# Suboxide areal density from the Si 2p intensity ratio

The areal density of partly oxidised silicon at a Si(100)/SiO$_2$ interface follows from two peak areas in one Si 2p spectrum:

$$N_{\rm sub}=n_{\rm Si}\,L\cos\theta\,\frac{I_{\rm sub}}{I_{\rm Si}} .$$

Here $n_{\rm Si}$ is the number of silicon atoms per volume in the substrate and $L$ is the attenuation length of the 2p photoelectrons in silicon, measured along their path. $N_{\rm sub}$ counts silicon atoms per interface area that have one, two or three oxygen neighbours, written Si$^{1+}$, Si$^{2+}$ and Si$^{3+}$. The relation holds for a suboxide layer that is thin on the scale of the attenuation length, on silicon that is thick on that scale.

## Conventions

- $I_{\rm Si}$ is the area of the unoxidised substrate component alone. $I_{\rm sub}$ is the area of the suboxide components, without the Si$^{4+}$ component of the oxide. Each area contains both spin-orbit partners, after background subtraction.
- $\theta$ is the angle between the electron path and the surface normal, **inside** the solid. Suppose that the electrons move as free particles and that all layers share one inner potential $V_0$. Conservation of the wave vector parallel to the surface then gives $\sin\theta=\sin\theta_{\rm v}\sqrt{E_{\rm v}/(E_{\rm v}+V_0)}$, with $\theta_{\rm v}$ and $E_{\rm v}$ the angle and kinetic energy in vacuum.
- $K$ is the signal per unit areal density of emitting atoms when no electron is lost. It contains the photon flux, the 2p cross-section, the analysed area and the analyser response. Equal cross-sections and equal response give both components the same $K$.

The photon energy is 130 eV for every component, so the components differ in kinetic energy by their difference in binding energy. The attenuation lengths are taken as constant over this spread.

## Derivation 1: sort the electrons by starting depth

The stack, from top to bottom, is an oxide of thickness $d$, a suboxide layer of thickness $t$ and a silicon half-space. Their attenuation lengths are $L_{\rm ox}$, $L_{\rm s}$ and $L$. The suboxide layer holds $n_{\rm s}$ suboxide silicon atoms per volume, evenly distributed, so $N_{\rm sub}=n_{\rm s}t$.

**Substrate signal.** An electron from depth $z$ below the top of the silicon travels a path $z/\cos\theta$ in silicon. Exponential attenuation along this path, followed by attenuation in the two upper layers, gives

$$I_{\rm Si}=K e^{-d/(L_{\rm ox}\cos\theta)}\,e^{-\tau}\int_0^\infty n_{\rm Si}\,e^{-z/(L\cos\theta)}\,dz
=K e^{-d/(L_{\rm ox}\cos\theta)}\,e^{-\tau}\,n_{\rm Si}L\cos\theta ,$$

with $\tau=t/(L_{\rm s}\cos\theta)$.

**Suboxide signal.** With $u$ the depth below the top of the suboxide layer,

$$I_{\rm sub}=K e^{-d/(L_{\rm ox}\cos\theta)}\int_0^t n_{\rm s}\,e^{-u/(L_{\rm s}\cos\theta)}\,du
=K e^{-d/(L_{\rm ox}\cos\theta)}\,n_{\rm s}L_{\rm s}\cos\theta\,(1-e^{-\tau}) .$$

**Ratio.** The constant $K$ and the oxide factor cancel:

$$\frac{I_{\rm sub}}{I_{\rm Si}}=\frac{n_{\rm s}L_{\rm s}}{n_{\rm Si}L}\,(e^{\tau}-1).$$

Since $N_{\rm sub}=n_{\rm s}L_{\rm s}\tau\cos\theta$, this can be written as

$$N_{\rm sub}=n_{\rm Si}L\cos\theta\,\frac{I_{\rm sub}}{I_{\rm Si}}\;\frac{\tau}{e^{\tau}-1}.$$

The last factor tends to 1 as $\tau\to0$, which proves the result.

**Finite thickness.** Solving the ratio for $\tau$ gives the areal density without the thin-layer step:

$$N_{\rm sub}=n_{\rm s}L_{\rm s}\cos\theta\,\ln\!\left(1+\frac{n_{\rm Si}L}{n_{\rm s}L_{\rm s}}\frac{I_{\rm sub}}{I_{\rm Si}}\right).$$

Because $e^\tau-1>\tau$ for $\tau>0$, the thin-layer formula overestimates $N_{\rm sub}$ in this model.

## Derivation 2: sort the electrons by free path

This route uses neither an exponential law nor an integral over depth. Each photoelectron heading towards the analyser has a free path $\ell$, the distance it can travel in silicon before a collision removes it from the peak. The free paths have a probability density $p(\ell)$ with finite mean

$$L=\int_0^\infty \ell\,p(\ell)\,d\ell .$$

For the exponential law, $p(\ell)=e^{-\ell/L}/L$, this mean is the attenuation length of Derivation 1.

**Bare silicon.** Take the electrons with free path $\ell$. They reach the surface if they start at a depth less than $\ell\cos\theta$. The silicon above that depth holds $n_{\rm Si}\,\ell\cos\theta$ atoms per area. Averaging over the free paths gives the signal

$$I_0=K\int_0^\infty n_{\rm Si}\,\ell\cos\theta\;p(\ell)\,d\ell=K\,n_{\rm Si}L\cos\theta .$$

The half-space therefore counts like a sheet of $n_{\rm Si}L\cos\theta$ atoms per area from which every electron escapes.

**Add the suboxide and the oxide.** Let $\varepsilon<1$ be an upper bound on the probability that an electron is lost in the suboxide layer, whether it starts there or enters from below. Let $T$ be the probability of crossing the oxide, the same for every electron that enters it. Then

$$I_{\rm sub}=KT\,N_{\rm sub}(1-\varepsilon_1),\qquad I_{\rm Si}=KT\,n_{\rm Si}L\cos\theta\,(1-\varepsilon_2),\qquad 0\le\varepsilon_1,\varepsilon_2\le\varepsilon .$$

Dividing removes $K$ and $T$:

$$N_{\rm sub}=n_{\rm Si}L\cos\theta\,\frac{I_{\rm sub}}{I_{\rm Si}}\;\frac{1-\varepsilon_2}{1-\varepsilon_1}.$$

The last factor lies between $1-\varepsilon$ and $1/(1-\varepsilon)$. For a thin layer $\varepsilon\to0$, both bounds tend to 1, and the result follows.

**A check with another law.** Take $p(\ell)=(4\ell/L^2)\,e^{-2\ell/L}$, whose mean is $L$. The probability of surviving a path $s$ is $(1+2s/L)\,e^{-2s/L}$. Integrating this survival probability over depth, with $s=z/\cos\theta$, again gives $n_{\rm Si}L\cos\theta$, although the attenuation is not exponential.

## What each route assumes

Both routes assume:

- straight paths at one common angle $\theta$ in all layers;
- equal photon flux at all contributing depths, and equal cross-section, angular emission and analyser response for both components;
- laterally uniform layers with flat interfaces;
- silicon treated as a continuous medium of density $n_{\rm Si}$.

They differ in the following premises.

| Step | Derivation 1 | Derivation 2 |
|---|---|---|
| Loss in silicon | exponential with length $L$ | any free-path law with finite mean $L$ |
| Suboxide layer | even density and exponential loss | a bound $\varepsilon$ on the loss |
| Oxide | exponential, same $L_{\rm ox}$ for both components | same crossing probability $T$ for both components |
| Finite thickness | explicit correction | upper and lower bound |

The common $T$ is a separate premise in Derivation 2. In the non-exponential example, the survival polynomial for a path $a+b$ is $1+2(a+b)/L$, whereas the product of the polynomials for $a$ and $b$ exceeds it by $4ab/L^2$. If such a law continued across the oxide, the chance of crossing would depend on the path already travelled, and $T$ would not be a common factor. The exponential law has no such memory.

If the cross-sections differ, $K$ is proportional to the cross-section $\sigma$ of each component. The ratio $I_{\rm sub}/I_{\rm Si}$ is then replaced by $(I_{\rm sub}/\sigma_{\rm sub})/(I_{\rm Si}/\sigma_{\rm Si})$.

## Worked example: a model Si(100) interface

The model uses an assumed atomic density $n_{\rm Si}=$ 5 × 10²² cm$^{-3}$ and an assumed attenuation length $L=$ 0.35 nm for the photoelectrons excited at 130 eV. The angle inside the solid is 30°. The peak areas are made-up readings, with $I_{\rm Si}=$ 1000 in the same arbitrary units as the table.

The equivalent sheet density is $n_{\rm Si}L\cos\theta=$ 1.52 × 10¹⁵ cm$^{-2}$. Multiplication by each intensity ratio gives the thin-layer densities:

| Component | Area | Areal density (cm$^{-2}$) |
|---|---|---|
| Si$^{1+}$ | 80 | 1.21 × 10¹⁴ |
| Si$^{2+}$ | 70 | 1.06 × 10¹⁴ |
| Si$^{3+}$ | 120 | 1.82 × 10¹⁴ |
| Sum | 270 | 4.09 × 10¹⁴ |

To express the sum in atomic layers, let $a$ be the cubic lattice parameter. The diamond structure has 8 atoms per cubic cell, so $a=(8/n_{\rm Si})^{1/3}$. Its (100) planes are $b=a/4$ apart and carry $n_{\rm Si}b=2/a^2=$ 6.79 × 10¹⁴ cm$^{-2}$ each. The suboxide sum corresponds to 0.603 of one such plane.

**Thickness correction.** Let all three charge states be evenly mixed in one layer, with the assumed ratio $n_{\rm s}L_{\rm s}/(n_{\rm Si}L)=$ 1. The finite-thickness formula then gives $\tau=$ 0.239 and $N_{\rm sub}=$ 3.62 × 10¹⁴ cm$^{-2}$. The thin-layer value is higher by 13.0 %.

The thin-layer line and the finite-thickness curve nearly coincide at small intensity ratios and separate as the ratio grows, with the thin-layer line on the high side. Both show $N_{\rm sub}$ against $I_{\rm sub}/I_{\rm Si}$ for $n_{\rm Si}=$ 5 × 10²² cm$^{-3}$, $L=$ 0.35 nm, $\theta=$ 30° and $n_{\rm s}L_{\rm s}/(n_{\rm Si}L)=$ 1. The vertical line marks the ratio of the example, 0.270.

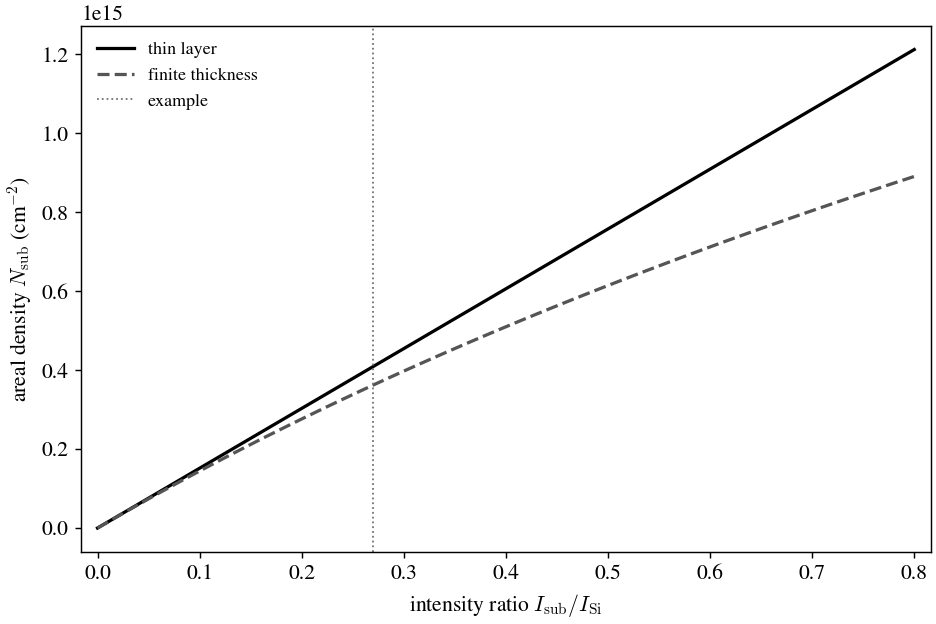

## How the atomic planes enter

The continuum premise can be tested by summing over the (100) planes. Put all suboxide atoms in one sheet from which electrons enter the oxide without loss. Let the first silicon plane lie a distance $s$ below this sheet, with attenuation length $L$ in between. With $\Lambda=L\cos\theta$, the geometric series gives

$$I_{\rm Si}=KT\,n_{\rm Si}b\sum_{j=0}^{\infty}e^{-(s+jb)/\Lambda}
=KT\,n_{\rm Si}b\,\frac{e^{-s/\Lambda}}{1-e^{-b/\Lambda}} .$$

Since $I_{\rm sub}=KTN_{\rm sub}$, the areal density becomes

$$N_{\rm sub}=g\,n_{\rm Si}L\cos\theta\,\frac{I_{\rm sub}}{I_{\rm Si}},\qquad
g=\frac{b}{\Lambda}\,\frac{e^{-s/\Lambda}}{1-e^{-b/\Lambda}} .$$

The average of $g$ over $s$ from 0 to $b$ is 1, which recovers the continuum result. For a definite position of the first plane, the same readings give:

| $s$ | $g$ | $N_{\rm sub}$ (cm$^{-2}$) |
|---|---|---|
| 0 | 1.24 | 5.08 × 10¹⁴ |
| $b/2$ | 0.992 | 4.06 × 10¹⁴ |
| $b$ | 0.793 | 3.24 × 10¹⁴ |

These values replace the thin-layer value within the sheet model. They are not to be multiplied by the thickness correction, which belongs to a model with the suboxide spread through a continuous layer. In an evaluation, the interface model is therefore stated together with $L$ and $\theta$.